# Cut bonds on silicon faces and the assumption of a flat (111) interface

The density of dangling bonds at an oxidised Si(111) interface becomes a fraction of the available sites once the sites are counted. We count them for a flat face of any orientation, locate the assumption that the interface is a (111) plane everywhere, and then drop it. At each **Predict**, write down an answer before reading on.

## The model

Model silicon as an unrelaxed diamond lattice with cubic lattice constant $a$ and bonds between nearest neighbours. The A atoms form a face-centred cubic lattice of number density $\rho=4/a^3$. Each is bonded to four B atoms, at the displacements

$$\mathbf d_1=\tfrac a4(1,1,1),\qquad \mathbf d_2=\tfrac a4(1,-1,-1),$$

$$\mathbf d_3=\tfrac a4(-1,1,-1),\qquad \mathbf d_4=\tfrac a4(-1,-1,1).$$

Call the bonds along $\mathbf d_j$ family $j$. Each family has $\rho$ bonds per unit volume.

A face with outward unit normal $\mathbf m$ is made by keeping all atoms below a flat layer of finite thickness, removing all atoms above it, and choosing freely inside it. A bond between a kept and a removed atom is a cut bond. Let $n(\mathbf m)$ be the smallest number of cut bonds per unit area that such a choice can give.

Each cut bond counts as one site, so an atom with two cut bonds supplies two sites. In the model, oxidation leaves the silicon atoms of this termination in place. A site either bonds to the oxide or stays dangling, and a dangling site is called a $P_b$ centre.

The symmetry operations of the lattice permute and reverse the components of $\mathbf m$, so we may take $m_x\ge m_y\ge m_z\ge0$. The heights $p_j=\mathbf m\cdot\mathbf d_j$ of the four bonds then satisfy

$$p_1-p_2=\tfrac a2(m_y+m_z),\quad p_2-p_3=\tfrac a2(m_x-m_y),\quad p_3-p_4=\tfrac a2(m_y-m_z),$$

which orders them as $p_1\ge p_2\ge p_3\ge p_4$.

## Step 1: how many bonds have to be cut?

> **Predict.** Start on an A atom, move along $\mathbf d_1$ to a B atom, then along $-\mathbf d_3$ to another A atom, and repeat. How many such paths cross a unit area of the face, and what must happen to each?

The path is a zigzag chain that rises by $p_1-p_3$ per repeat and has one A atom per repeat. A slab of thickness $p_1-p_3$ parallel to the face therefore holds one A atom of every chain. Since every A atom lies on one such chain, $\rho(p_1-p_3)$ chains cross a unit area. Each runs from the kept region into the removed region and must be cut at least once.

Families 2 and 4 form a second set of chains, with $\rho(p_2-p_4)$ crossings per unit area. The two sets share no bond, so their demands add:

$$n\ge\rho\,[(p_1-p_3)+(p_2-p_4)]=\rho\left[\tfrac a2(m_x+m_z)+\tfrac a2(m_x-m_z)\right]=\frac{4m_x}{a^2}.$$

## Step 2: can the bound be reached?

> **Predict.** Keep the A atoms below a height $c$ and the B atoms below a height $c+s$. Which offset $s$ cuts the fewest bonds?

A bond of family $j$ that starts on an A atom at height $z$ ends at height $z+p_j$. It is cut when $z$ lies between $c$ and $c+s-p_j$, an interval of width $|p_j-s|$. Averaged over $c$, the density of cut bonds is

$$\rho\sum_{j=1}^{4}|p_j-s|.$$

For $p_3\le s\le p_2$, two terms rise with $s$ and two fall, so $s$ cancels. The sum becomes $\rho(p_1+p_2-p_3-p_4)$, which is the bound of Step 1. No value of $c$ gives less than the bound and the average equals it, so the bound is reached. Without the ordering of the components, the result reads

$$n(\mathbf m)=\frac{4}{a^2}\max\left(|m_x|,|m_y|,|m_z|\right).\tag{1}$$

Take an assumed lattice constant of 0.54 nm, so that the densities and fractions below are those of the model. Equation (1) gives for the low-index faces:

| Face | Largest component of $\mathbf m$ | Cut bonds per area | Value in cm⁻² |
|---|---|---|---|
| (100) | $1$ | $n_{100}=4/a^2$ | 1.37 × 10¹⁵ |
| (110) | $1/\sqrt2$ | $n_{110}=4/(\sqrt2\,a^2)$ | 9.70 × 10¹⁴ |
| (111) | $1/\sqrt3$ | $n_{111}=4/(\sqrt3\,a^2)$ | 7.92 × 10¹⁴ |

Let a measurement on an oxidised (111) wafer give a $P_b$ density $N$ of 5 × 10¹² cm⁻², counted per unit area of the wafer. For a flat interface the fraction of sites left dangling is

$$f_0=\frac{N}{n_{111}}=\frac{\sqrt3}{4}Na^2.\tag{2}$$

This is 0.631 %, or one site in 158.

## Step 3: where the assumption enters

Equation (1) holds for any orientation. The assumption of a flat (111) interface enters in passing from (1) to (2), where $\mathbf m=(1,1,1)/\sqrt3$ is used for every part of the interface. At this orientation the three arguments of the maximum are tied.

> **Predict.** Tilt the normal by a small angle $\theta$. Does the count rise or fall, and is the change of order $\theta$ or $\theta^2$?

Introduce the orthonormal vectors

$$\mathbf e_0=\frac{(1,1,1)}{\sqrt3},\qquad \mathbf e_1=\frac{(2,-1,-1)}{\sqrt6},\qquad \mathbf e_2=\frac{(0,1,-1)}{\sqrt2},$$

and write the tilted normal as

$$\mathbf m=\cos\theta\,\mathbf e_0+\sin\theta\,(\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf e_2),\qquad\theta\ge0.$$

The azimuth $\varphi=0$ tilts the normal towards [100], and $\varphi=\pi$ tilts it towards [011]. With $k=0,1,2$ standing for $x,y,z$, the components are

$$m_k=\frac{1}{\sqrt3}\left[\cos\theta+\sqrt2\,\sin\theta\,\cos\left(\varphi-\frac{2\pi k}{3}\right)\right].$$

Define the slope $g=\tan\theta$ and restrict it to $g<1/\sqrt2$, which keeps all three components positive. The maximum in (1) then selects

$$C(\varphi)=\max_k\cos\left(\varphi-\frac{2\pi k}{3}\right).$$

Every azimuth lies within $\pi/3$ of one of the three directions $2\pi k/3$, so $\tfrac12\le C\le1$, with $C(0)=1$ and $C(\pi)=\tfrac12$. The density per unit area of the tilted face is

$$n=n_{111}\left(\cos\theta+\sqrt2\,C\sin\theta\right)=n_{111}\left[1+\sqrt2\,C\,\theta+O(\theta^2)\right].\tag{3}$$

The count rises at first order in $\theta$, whatever the direction of tilt. The first-order changes of the three tied components sum to zero, and the maximum picks out the one that has grown most. Around (100) there is no tie, and a small tilt gives $n_{100}\cos\theta$, which has no first-order term.

A patch of the tilted face projects onto the (111) plane with its area multiplied by $\cos\theta$. Dividing (3) by this factor gives the count per unit projected area:

$$\tilde n=n_{111}\left(1+\sqrt2\,C\,g\right).\tag{4}$$

## Step 4: check the correction by counting at steps

Families 2, 3 and 4 join the atoms into puckered sheets parallel to (111). Family 1 joins each A atom to a B atom in the sheet above, and these are the bonds cut on the flat face. The sheets are spaced by $h=\mathbf e_0\cdot(\mathbf d_1-\mathbf d_2)=a/\sqrt3$. Within a sheet, families 3 and 4 form chains along $\mathbf e_2$ with period $b=|\mathbf d_3-\mathbf d_4|=a/\sqrt2$.

> **Predict.** Lay a strip of one extra sheet, made of whole chains along $\mathbf e_2$, on the flat face. How many cut bonds does it add per length $b$?

The B atoms of the strip close as many family-1 bonds below as its A atoms leave open above. Neighbouring chains are linked by one family-2 bond per period, and that bond is missing on the outer side of each of the two outermost chains. The strip adds two cut bonds per length $b$.

Now obtain the same number from (4). A face of slope $g$ has $g/h$ steps per unit projected length, so the excess count per step and per length $b$ along it is

$$\frac{(\tilde n-n_{111})\,b}{g/h}=\sqrt2\,C\,n_{111}\,h\,b=\frac43\,C.$$

The two edges of the strip descend in opposite directions, $\varphi=0$ and $\varphi=\pi$. Together they contribute $\tfrac43+\tfrac23=2$, in agreement with the direct count.

## Step 5: an interface that is (111) on average

Let the interface consist of flat facets, each with slope below $1/\sqrt2$ and each terminated with the fewest cut bonds. Take the limit of wide facets, in which the count is the sum of the facets' area contributions. Let the mean plane be (111), so that wafer area equals projected area, and let $\langle\cdots\rangle$ denote an average weighted by projected area.

> **Predict.** The uphill and downhill slopes now average to zero. Do their corrections cancel?

They add, because $gC$ is positive on every tilted facet. Averaging (4) gives

$$\langle\tilde n\rangle=n_{111}(1+\delta),\qquad\delta=\sqrt2\,\langle gC\rangle,\tag{5}$$

and the limits on $C$ confine the correction to

$$\frac{\langle g\rangle}{\sqrt2}\le\delta\le\sqrt2\,\langle g\rangle.\tag{6}$$

For symmetric ridges along $\mathbf e_2$, half of the area has $C=1$ and half has $C=\tfrac12$, so

$$\delta_{\rm ridge}=\frac{3\sqrt2}{4}\,g.$$

For azimuths spread evenly and independently of the slope, the threefold and mirror symmetries of $C$ reduce its average to one sector:

$$\langle C\rangle=\frac3\pi\int_0^{\pi/3}\cos\varphi\,d\varphi=\frac{3\sqrt3}{2\pi},\qquad\delta_{\rm even}=\frac{3\sqrt6}{2\pi}\,\langle g\rangle.$$

The measured $N$ is now shared among more sites, and the dangling fraction becomes

$$f=\frac{f_0}{1+\delta}=f_0\left(1-\delta+\frac{\delta^2}{1+\delta}\right).\tag{7}$$

The first correction to (2) is thus $-f_0\delta$, and the last term in the bracket is the remainder within the facet model. The relative change $f/f_0-1$ depends on neither $a$ nor $N$.

## Step 6: the size of the correction

Give every tilted part of the interface an assumed slope $g$ of 0.05. This is a tilt of 2.86°, with one step every 6.24 nm. The true area exceeds the projected area by the fraction $\sqrt{1+g^2}-1$, which is 0.125 %.

> **Predict.** Will the dangling fraction change by about as much as the area does?

For a uniformly tilted wafer, the wafer area is that of the tilted plane, so $f=N/n$ with $n$ from (3). For the two faceted interfaces, use (5) and (7).

| Interface | Sites per wafer area in cm⁻² | $f$ in % | $f/f_0-1$ in % |
|---|---|---|---|
| Flat (111) | 7.92 × 10¹⁴ | 0.631 | 0 |
| Uniform tilt towards [100] | 8.47 × 10¹⁴ | 0.590 | −6.49 |
| Uniform tilt towards [011] | 8.19 × 10¹⁴ | 0.611 | −3.29 |
| Symmetric ridges | 8.34 × 10¹⁴ | 0.600 | −5.04 |
| Evenly spread azimuths | 8.38 × 10¹⁴ | 0.596 | −5.52 |

In all four tilted cases the fraction falls by more than ten times the relative gain in area. For evenly spread azimuths $\delta$ is 5.85 %, which is 47 times that gain: the step bonds enter at order $g$, whereas the area grows as $g^2/2$ at leading order. The remainder in (7) is then 0.323 % of $f_0$. One site in 168 dangles, in place of one in 158 for the flat face.

The slope $g$ is varied in the plot, which shows the dangling fraction of the four tilted interfaces with $a$ fixed at 0.54 nm and $N$ at 5 × 10¹² cm⁻². All four fall linearly from $f_0$ at small slopes, fastest for the tilt towards [100] and slowest for the tilt towards [011]. A correction for the gain in area alone, $f_0/\sqrt{1+g^2}$, starts out horizontal and misses this first-order fall.

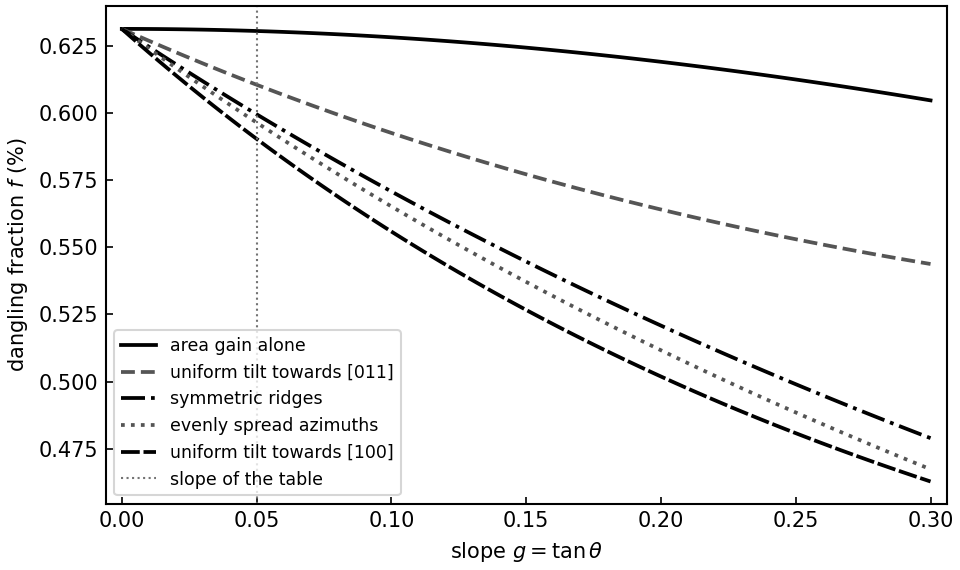

> **Predict.** What mean slope would lower the fraction by a tenth? Could any interface within the model halve it?

By (7), $f=\tfrac{9}{10}f_0$ requires $\delta=\tfrac19$. With evenly spread azimuths this means $\langle g\rangle=2\pi/(27\sqrt6)$, which is 0.0950. Halving requires $\delta=1$, but slopes below $1/\sqrt2$ give $\delta<1$ by (6). For an unrelaxed diamond lattice of the assumed lattice constant, bounded by wide facets of such slopes with the fewest cut bonds and a (111) mean plane, the measured density therefore corresponds to more than 0.316 % and at most 0.631 % of the sites.